Appendix. Response of a hydrogen-like atom to a sudden momentum kick

A.1 Model and question

An electron of mass m is bound by the Coulomb force to a point nucleus of mass M and charge number Z. The motion is nonrelativistic, spin and radiation are left out, and the atom starts in its 1s state with zero mean momentum. A hard collision gives the nucleus an impulse Mv along the z axis. The collision partner is taken to exert no force on the electron, and the impulse is instantaneous except in Section A.9.

The reference case is a model hydrogen atom recoiling from a hard collision in a process plasma: Z = 1, M is the proton mass, and v = 0.1 v₀. Here v₀ = ħ/(ma₀) is the atomic unit of velocity and a₀ is the Bohr radius. In which direction, and by how much, does the outcome change if the speed is doubled, the nuclear charge is tripled, the nuclear mass is doubled, the atom starts in 2s, or the impulse is spread over a finite time?

A.2 Survival and energy gain

The impulse multiplies the wave function by exp(iMv·R/ħ), where R is the position of the nucleus. If X is the centre of mass and r the position of the electron relative to the nucleus, then R = X − mr/(M + m). The factor splits into exp(iMv·X/ħ), which sets the centre of mass moving, and a factor acting on the internal state:

ψ → exp(−iμv·r/ħ) ψ,   μ = mM/(M + m).   (A1)

Lengths are measured in units of a = a₀m/(μZ), with ρ = r/a and ζ = z/a, and energies in units of the binding energy B = μZ²v₀²/2. The internal Hamiltonian is then −∇² − 2/ρ and its ground state is exp(−ρ)/√π. The kick becomes exp(−iqζ), with

q = μva/ħ = mva₀/(Zħ) = v/(Zv₀).   (A2)

Averaged over directions, exp(−iqζ) gives sin(qρ)/(qρ). The amplitude for staying in 1s is therefore

4 ∫₀^∞ ρ² exp(−2ρ) [sin(qρ)/(qρ)] dρ = (1 + q²/4)⁻².

The survival probability P₁ and the loss W, which counts bound excitation and ionisation together, are

P₁ = (1 + q²/4)⁻⁴,   W = 1 − P₁ = q² − (5/8)q⁴ + O(q⁶).   (A3)

The factor in (A1) leaves the probability density, and hence the mean potential energy, unchanged. It shifts the relative momentum p to p − μv. Since ⟨p⟩ = 0 in a stationary bound state, the mean internal energy rises by

ΔE = ⟨(p − μv)² − p²⟩/(2μ) = μv²/2 = q²B.   (A4)

No expansion in q enters (A4), and for M → ∞ it becomes mv²/2. The rest of the recoil energy Mv²/2, namely M²v²/[2(M + m)], goes into the motion of the centre of mass.

A.3 Bound shells and ionisation

The ionisation probability is what remains of W after all bound shells have been counted. The kick conserves the angular momentum about z, so the states with zero axial component suffice. In the parabolic coordinates ξ = ρ + ζ and η = ρ − ζ, those of shell n are

exp[−(ξ + η)/(2n)] L_n₁(ξ/n) L_n₂(η/n)/(√π n²),

where L_j is a Laguerre polynomial and n₁ + n₂ = n − 1. The volume element, integrated over the azimuth, is (π/2)(ξ + η) dξ dη. With x = ξ/n, y = η/n and σ = (n + 1 + inq)/2, the transition amplitude from 1s is

b = (n/2) ∫₀^∞ ∫₀^∞ (x + y) exp(−σx − σ*y) L_n₁(x) L_n₂(y) dx dy.

The Laplace transform of L_j is (σ − 1)^j/σ^(j+1), and the factor x + y is produced by −(∂/∂σ + ∂/∂σ*), with σ and σ* treated as independent. Writing d = n₁ − n₂, one obtains

|b|² = 2⁸n⁶q²(d² + n²q²) Uₙ,

Uₙ = [(n − 1)² + n²q²]^(n−3)/[(n + 1)² + n²q²]^(n+3).

The n values of d run from −(n − 1) to n − 1 in steps of 2, and their squares add up to n(n² − 1)/3. The probabilities of shell n and of ionisation are thus

Pₙ = 2⁸n⁷q²[(n² − 1)/3 + n²q²] Uₙ,   P_ion = W − Σ Pₙ.   (A5)

For n = 1 the first formula returns (A3). Here and below Σ runs over n ≥ 2. At large n,

n³Pₙ → 2⁸q²(1/3 + q²)(1 + q²)⁻⁶ exp[−4/(1 + q²)].

Sums are evaluated term by term up to N = 40, and the remainder by integrating the n⁻³ asymptote from N + 1/2.

Expansion of (A5) for small q gives Pₙ = wₙq²[1 + βₙq² + O(q⁴)], with

wₙ = 2⁸n⁷(n − 1)^(2n−5)/[3(n + 1)^(2n+5)],   βₙ = n²(n² − 9)/(n² − 1)².   (A6)

The weight wₙ is the squared matrix element of ζ between 1s and shell n. Subtracting the shells from (A3) leaves

P_ion = Cq² + Dq⁴ + O(q⁶),   (A7)

C = 1 − Σ wₙ = 0.283,   D = −5/8 − Σ βₙwₙ = 0.559.

Thus W falls below its q² law while P_ion rises above its own. The positive sign of D comes from the shell n = 2, the one shell with βₙ < 0. Its deficit at order q⁴ exceeds that of W, and the continuum takes up part of the difference.

A.4 Reference values and a response rule

In the reference case v = 219 km/s, the recoil energy is 250 eV, B = 13.6 eV and q = 0.10. Equations (A3) to (A5) give

P₁ = 0.99006,   W = 0.00994,   P₂ = 0.00543,

P_ion = 0.00289,   ΔE = 0.136 eV.

By (A3) and (A5), the parameters v, Z and M enter the probabilities through q alone. If a change turns q² into λq², then (A3) and (A7) predict

W′/W ≈ λ[1 − (5/8)(λ − 1)q²],

P′_ion/P_ion ≈ λ[1 + (D/C)(λ − 1)q²].   (A8)

Primes mark the changed case and q is the reference value. Both q² and λq² are taken to be small, and terms of second order in them are dropped inside the brackets. In this range both probabilities move in the direction of λ, the loss by less than the factor λ and the ionisation by more.

At small q the curves of W, P_ion and P₂ run almost parallel, with slope 2 on logarithmic axes, so a change of v, Z or M near the reference value q = 0.10 rescales all three by nearly the same factor. The figure shows them as given by (A3) and (A5) for a sudden kick from 1s, together with the leading terms q² and Cq². Once q is of order 1 the rule (A8) no longer applies: W saturates, P₂ passes through a maximum, and ionisation takes over most of the loss.

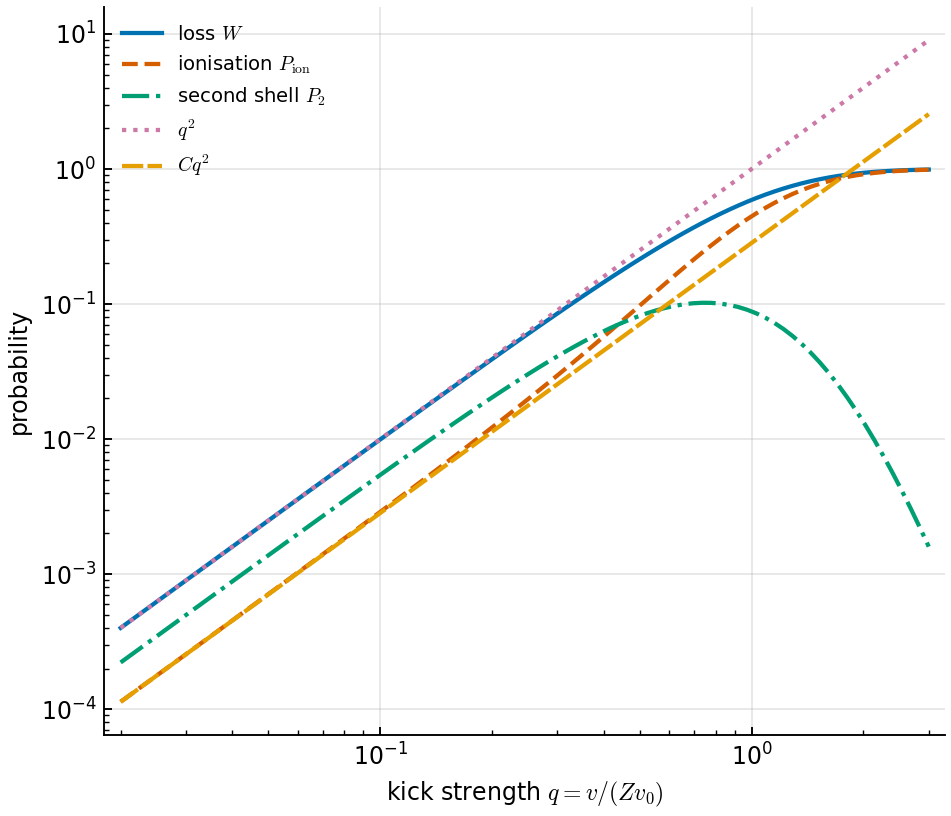

A.5 The speed is doubled

Reasoning. The phase qζ varies twice as fast across the same orbit. Transition amplitudes double at leading order, so λ = 4. The loss should grow a little less than fourfold and the ionisation a little more: (A8) predicts factors of 3.92 and 4.24. By (A4) the energy gain grows fourfold.

Calculation. At q = 0.20, equations (A3) and (A5) give W′ = 0.0390 and P′_ion = 0.0122, larger by factors of 3.93 and 4.22. The share of ionisation in the loss rises from 29.1 to 31.3 percent, and ΔE′ = 0.544 eV.

A.6 The nuclear charge is tripled

Reasoning. At fixed v and M the orbit shrinks to a third of its size, while the wave number μv/ħ of the kick stays the same. Hence λ = 1/9. The loss should fall to slightly more than a ninth and the ionisation to slightly less, with predicted ratios of 0.112 and 0.109. The energy gain should not change, because μv²/2 does not contain Z: the fall of q² is compensated by the rise of B.

Calculation. At q = 0.0333 one finds W′ = 0.00111 and P′_ion = 3.16 × 10⁻⁴, which are 0.112 and 0.109 times the reference values. The gain q²B is again 0.136 eV. Transitions are rarer and each carries more energy: the mean energy per transition, ΔE/W, rises from 13.7 eV to 122 eV.

A.7 The nuclear mass is doubled

Reasoning. The answer depends on what is held fixed. At fixed speed the relative momentum μv grows in proportion to μ, and the orbit shrinks in proportion to 1/μ. The two effects cancel in (A2), so no probability changes, while ΔE rises with μ by the fraction m/(2M + m).

At fixed recoil energy Mv²/2, the square of the speed is halved and λ = 1/2. Equation (A8) then predicts ratios of 0.502 for the loss and 0.495 for the ionisation. The energy gain is the fraction m/(M + m) of the recoil energy, so it too should be nearly halved.

Calculation. At fixed speed, W and P_ion keep their reference values and ΔE rises by 0.0272 percent. At fixed recoil energy, q = 0.0707, W′ = 0.00498 and P′_ion = 0.00143. The ratios to the reference case are 0.502 and 0.495, and the energy gain falls to 0.0680 eV.

A.8 The atom starts in 2s

Reasoning. For an initial state with ⟨ζ⟩ = 0, expansion of |⟨exp(−iqζ)⟩|² gives a loss q²⟨ζ²⟩ at leading order. A larger orbit is therefore more easily disturbed. The radial functions of the second shell are

R₂₀ = (2 − ρ) exp(−ρ/2)/√8,   R₂₁ = ρ exp(−ρ/2)/√24.

They give ⟨ζ²⟩ = 14 for 2s, against 1 for 1s, so the loss should grow about fourteenfold. They also give |⟨2p₀|ζ|2s⟩|² = 9, where 2p₀ is the 2p state with zero axial angular momentum. Of the loss 14q², the part 9q² thus goes to a state of the same energy, and the probability of leaving the shell should be about five times the reference loss. The energy gain should be unchanged, since (A4) holds for any stationary bound state.

Calculation. Keep q as defined in (A2), and let j₀ and j₁ be spherical Bessel functions. The partial-wave expansion of exp(−iqζ) gives

⟨2s|exp(−iqζ)|2s⟩ = ∫₀^∞ R₂₀² j₀(qρ) ρ² dρ = (1 − q²)(1 − 2q²)/(1 + q²)⁴,

⟨2p₀|exp(−iqζ)|2s⟩ = −i√3 ∫₀^∞ R₂₁R₂₀ j₁(qρ) ρ² dρ = 3iq(1 − q²)/(1 + q²)⁴.   (A9)

At the reference speed the loss from 2s is 0.131, or 13.2 times that from 1s. Transfer to 2p₀ accounts for 0.0815 of it. The remaining 0.0493 leaves the shell, which is 4.96 times the reference loss.

A.9 The impulse takes a finite time

Let the force on the nucleus be Mv g(t), where g is assumed to be a Gaussian of unit area and standard deviation τ. The separation used for (A1) gives the internal perturbation μvz g(t). This section works to first order in that perturbation, so probabilities are of order q².

The amplitude for reaching a state f contains the Fourier transform of g at the transition frequency. If ε is the excitation energy in units of B, the transition probability is

P_f = q² |⟨f|ζ|1s⟩|² exp(−ε²θ²),   θ = Bτ/ħ.   (A10)

Reasoning. Every channel is weakened, and the higher ones more strongly. The loss and the energy gain must fall, and ionisation must fall by a larger factor than the loss. Write the loss as q²S. The weights |⟨f|ζ|1s⟩|² add up to ⟨ζ²⟩ = 1, so S is the weighted mean of exp(−ε²θ²).

Since ε ≥ 3/4, this mean is at most exp(−9θ²/16). For a lower bound, the commutator [−∇² − 2/ρ, ζ] = −2∂/∂ζ shows that the weighted mean of ε² is 4⟨−∂²/∂ζ²⟩ = 4/3. Jensen's inequality for the convex exponential then gives

exp(−4θ²/3) ≤ S ≤ exp(−9θ²/16).   (A11)

For an assumed τ = 0.05 fs, θ = 1.03, and S must lie between 0.241 and 0.549. Because ε ≥ 1 in the continuum, ionisation must fall to less than exp(−θ²) = 0.344 of its sudden value.

Calculation. The bound shells have ε = 1 − 1/n² and the weights wₙ of (A6). A continuum state of wave number k/a has ε = 1 + k², and its weight per unit k is given by Stobbe's dipole formula for the Coulomb 1s state,

w(k) = 2⁸k exp[−(4/k) arctan k]/(3(1 + k²)⁵[1 − exp(−2π/k)]).

Its integral over all k reproduces the constant C of (A7). Then

S = Σ wₙ exp[−(1 − 1/n²)²θ²] + ∫₀^∞ w(k) exp[−(1 + k²)²θ²] dk = 0.417,   (A12)

which lies within the bounds (A11). The integral in (A12), divided by C, shows that ionisation falls to 0.166 of its sudden value at order q². Inserting a factor ε in the sum and the integral shows that the energy gain falls to 0.344 of μv²/2.

The lower bound in (A11) also gives a duration short enough for the loss to count as sudden at this order. It implies 1 − S ≤ 4θ²/3, so for hydrogen the loss stays within 1 percent of its sudden value whenever τ ≤ 0.0042 fs.